Dear colleague,

A hole trap that reaches its stable charged state through a metastable one has a mean capture time

$$\tau_c=\frac{a+b+c}{ac},$$

where $a$ is the rate of hole capture into the metastable state, $b$ the rate of return and $c$ the rate of relaxation. Here is the derivation from the rate equations, followed by the field dependence that you can compare with a measured curve of capture time against gate bias.

## States and premises

State $1$ is the neutral defect. State $2'$ is the defect just after hole capture, positively charged and metastable. State $2$ is the relaxed, positively charged defect. The scheme is

$$1\;\underset{b}{\overset{a}{\rightleftharpoons}}\;2'\;\overset{c}{\longrightarrow}\;2 .$$

I use these premises:

1. The jumps are Markovian: each rate depends on the present state and not on how long the defect has been there.
2. Bias and temperature are constant after $t=0$, so $a$, $b$ and $c$ are positive constants.
3. The defect is in state $1$ at $t=0$.
4. The capture time $t_c$ is the time of the first arrival in state $2$, and $\tau_c$ is its mean.

By premise 4 the clock stops at the first arrival. A later escape from state $2$ therefore does not enter $\tau_c$, whatever its rate.

## Probability that capture is still pending

Let $p_1(t)$ and $p_*(t)$ be the probabilities that the defect is in $1$ or $2'$ and has not yet reached $2$. Gain minus loss gives

$$\dot p_1=-a\,p_1+b\,p_*,\qquad \dot p_*=a\,p_1-(b+c)\,p_*,$$

with $p_1(0)=1$ and $p_*(0)=0$. The probability that capture is still pending is $S=p_1+p_*$. Adding the two equations gives

$$\dot S=-c\,p_* .$$

Differentiate once more, insert $\dot p_*$ and replace $p_1$ by $S-p_*$:

$$\ddot S=-ac\,S+c(a+b+c)\,p_*=-ac\,S-(a+b+c)\,\dot S .$$

The trial solution $e^{-kt}$ requires $k^2-(a+b+c)k+ac=0$, whose roots are

$$k_\pm=\tfrac12\left[a+b+c\pm\sqrt{(a+b+c)^2-4ac}\,\right].$$

The radicand equals $(a-c)^2+b^2+2b(a+c)$, which is positive, so the roots are real and distinct. Their sum $a+b+c$ and product $ac$ are positive, so both roots are positive. The initial conditions $S(0)=1$ and $\dot S(0)=0$ then fix

$$S(t)=\frac{k_+e^{-k_-t}-k_-e^{-k_+t}}{k_+-k_-}.$$

## The mean capture time

The probability density of $t_c$ is $-\dot S$. Integration by parts gives

$$\tau_c=-\int_0^\infty t\,\dot S\,dt=\bigl[-tS\bigr]_0^\infty+\int_0^\infty S\,dt=\int_0^\infty S\,dt .$$

The boundary term vanishes because $S$ decays exponentially. The mean capture time is thus the sum of two mean residence times,

$$P_1=\int_0^\infty p_1\,dt,\qquad P_*=\int_0^\infty p_*\,dt .$$

To find them, integrate the rate equations from zero to infinity. The left sides become final minus initial probabilities:

$$-1=-aP_1+bP_*,\qquad 0=aP_1-(b+c)P_* .$$

Their sum is $-1=-cP_*$, so

$$P_*=\frac1c .$$

The second equation then gives

$$P_1=\frac{b+c}{a}\,P_*=\frac{b+c}{ac}.$$

Adding the residence times gives the result:

$$\boxed{\;\tau_c=P_1+P_*=\frac{a+b+c}{ac}=\frac1c+\frac1a+\frac{b}{ac}\;}$$

The three terms can be read from the path. Let $N$ be the mean number of visits to $2'$. There is one first visit, and each visit ends in a return with probability $b/(b+c)$, after which the count starts afresh:

$$N=1+\frac{b}{b+c}\,N\quad\Rightarrow\quad N=\frac{b+c}{c}=1+\frac bc .$$

Each visit is preceded by a mean wait $1/a$ in state $1$ and lasts $1/(b+c)$ on average. Hence the total time in state $1$ is $N/a$, and the total time in $2'$ is $N/(b+c)=1/c$. The term $b/(ac)$ is the extra waiting in state $1$ caused by the returns.

## The spread of repeated measurements

The density $-\dot S$ is

$$-\dot S=\frac{k_+k_-}{k_+-k_-}\left(e^{-k_-t}-e^{-k_+t}\right).$$

This is the convolution of two exponential densities with rates $k_+$ and $k_-$. The capture time is therefore distributed as the sum of two independent exponential times, and their variances add:

$$\operatorname{var}(t_c)=\frac1{k_+^2}+\frac1{k_-^2}=\left(\frac{k_++k_-}{k_+k_-}\right)^2-\frac{2}{k_+k_-}=\tau_c^2-\frac{2}{ac}.$$

A set of repeated capture times at one bias thus gives $\tau_c$ from its mean and the product $ac$ from its variance.

## How the field enters

Let $F>0$ be the magnitude of the oxide field at negative gate bias, which points from the channel to the gate. Let $x$ be the distance of the trap from the channel interface and $q$ the elementary charge. Four further premises specify the model:

5. The oxide field is uniform between the interface and the trap.
6. The channel holes are in equilibrium at temperature $T$, and their density and Fermi level at the interface are held fixed as $F$ varies.
7. The barrier between $2'$ and $2$ does not depend on $F$, and $c=\nu\,e^{-E_r/k_BT}$ with attempt frequency $\nu$ and relaxation barrier $E_r$.
8. The capture barrier falls by $\theta qxF$ and the return barrier rises by $(1-\theta)qxF$, with a constant $0<\theta<1$.

A hole moved from the interface to the trap lowers its electrostatic energy by $qxF$. Detailed balance between $1$ and $2'$ then requires $b/a$ to carry the factor $e^{-u}$, where

$$u=\frac{qxF}{k_BT}.$$

Premise 8 satisfies this condition:

$$a=a_0e^{\theta u},\qquad b=b_0e^{-(1-\theta)u},\qquad \frac ba=\frac{b_0}{a_0}\,e^{-u}.$$

Here $a_0$ and $b_0$ are the model's rates extrapolated to $F=0$. Substitution into the boxed result gives

$$\tau_c(F)=\frac1c+\frac{e^{-\theta u}}{a_0}+\frac{b_0}{a_0c}\,e^{-u}.$$

The last two terms fall with field and tend to zero. The capture time therefore decreases monotonically towards the plateau

$$\lim_{F\to\infty}\tau_c=\frac1c=\frac1\nu\,e^{E_r/k_BT}.$$

The plateau is independent of field by premise 7. If $\nu$ does not depend on temperature, a plot of the logarithm of the plateau time against $1/k_BT$ has slope $E_r$.

The distance from the plateau follows from the boxed result without approximation:

$$c\,\tau_c-1=\frac{b+c}{a}.$$

Saturation thus requires $a\gg b+c$: hole capture must outpace both return and relaxation.

The steepness of the curve also carries information. Differentiating $\tau_c(F)$ gives $d\tau_c/du=-\theta/a-b/(ac)$, and division by $\tau_c$ yields

$$n\equiv-\frac{d\ln\tau_c}{du}=\frac{\theta c+b}{a+b+c}<1 .$$

The inequality holds because $\theta<1$ and $a>0$. In terms of the measured slope it reads

$$x>\frac{k_BT}{q}\left|\frac{d\ln\tau_c}{dF}\right| ,$$

so your slope at any field gives a lower bound on the trap depth. The bound approaches $x$ itself when $b\gg a$ and $b\gg c$.

A convenient marker for the bend is the field $F_2$ at which $\tau_c=2/c$, that is, $a=b+c$. For $\theta=1/2$, put $z=e^{u/2}$. The condition becomes $a_0z=b_0/z+c$, or $a_0z^2-cz-b_0=0$. Its positive root gives

$$F_2=\frac{2k_BT}{qx}\,\ln\frac{c+\sqrt{c^2+4a_0b_0}}{2a_0}.$$

## A model hole trap in SiON

Take a relaxation barrier $E_r=$ 0.6 eV at $T=$ 400 K. The remaining parameters are assumed: $\nu=$ 10¹³ s$^{-1}$, $x=$ 1 nm, $\theta=$ 0.5, $a_0=$ 100 s$^{-1}$ and $b_0=$ 10⁸ s$^{-1}$. The times below belong to this model trap.

The thermal energy is 34.5 meV. The relaxation rate is $c=$ 2.76 × 10⁵ s$^{-1}$, and the plateau lies at $1/c=$ 3.63 × 10⁻⁶ s. The boxed result gives:

| $F$ (V/nm) | $a$ (s$^{-1}$) | $b$ (s$^{-1}$) | $\tau_c$ (s) | $c\,\tau_c$ |
|---|---|---|---|---|
| 0.2 | 1820 | 5.50 × 10⁶ | 0.0115 | 3170 |
| 0.4 | 3.31 × 10⁴ | 3.02 × 10⁵ | 6.69 × 10⁻⁵ | 18.5 |
| 0.6 | 6.02 × 10⁵ | 1.66 × 10⁴ | 5.39 × 10⁻⁶ | 1.49 |
| 0.8 | 1.10 × 10⁷ | 912 | 3.72 × 10⁻⁶ | 1.03 |

At 0.2 V/nm, return is faster than relaxation, and the trap visits $2'$ on average 20.9 times before it relaxes. The steepness there is $n=$ 0.976, so the slope bounds the depth from below by 0.976 nm, against the assumed 1 nm.

The capture time falls to twice its plateau value at $F_2=$ 0.554 V/nm. At 0.8 V/nm it exceeds $1/c$ by 2.52 percent, and the steepness has dropped to $n=$ 0.0123. The capture time there is set mainly by the relaxation barrier.

The split of the boxed result into $1/c$, $1/a$ and $b/(ac)$ is plotted against the oxide field, together with their sum $\tau_c$, for $T=$ 400 K, $E_r=$ 0.6 eV and the assumed parameters of the model trap. At low field $\tau_c$ follows the return term $b/(ac)$, which drops below $1/a$ at 0.406 V/nm. The term $1/a$ is then the largest until it falls below $1/c$ just before $F_2$, and beyond the bend $\tau_c$ settles on the plateau.

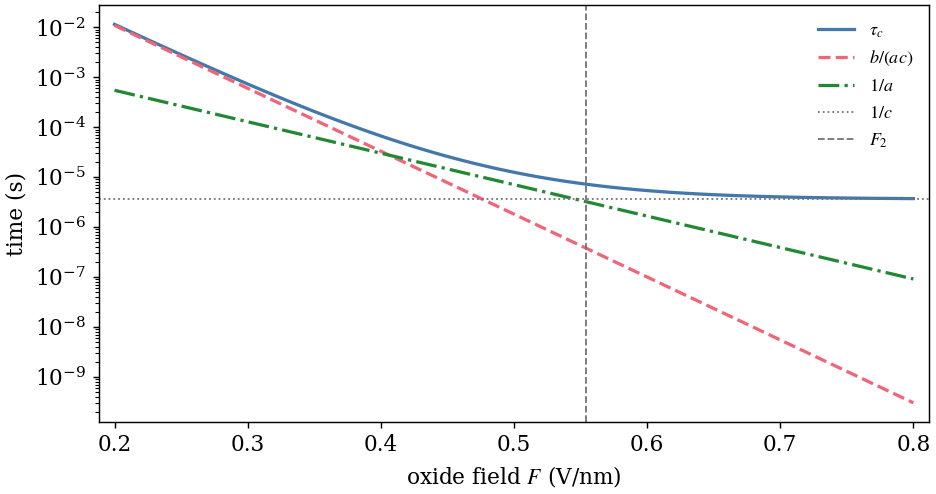

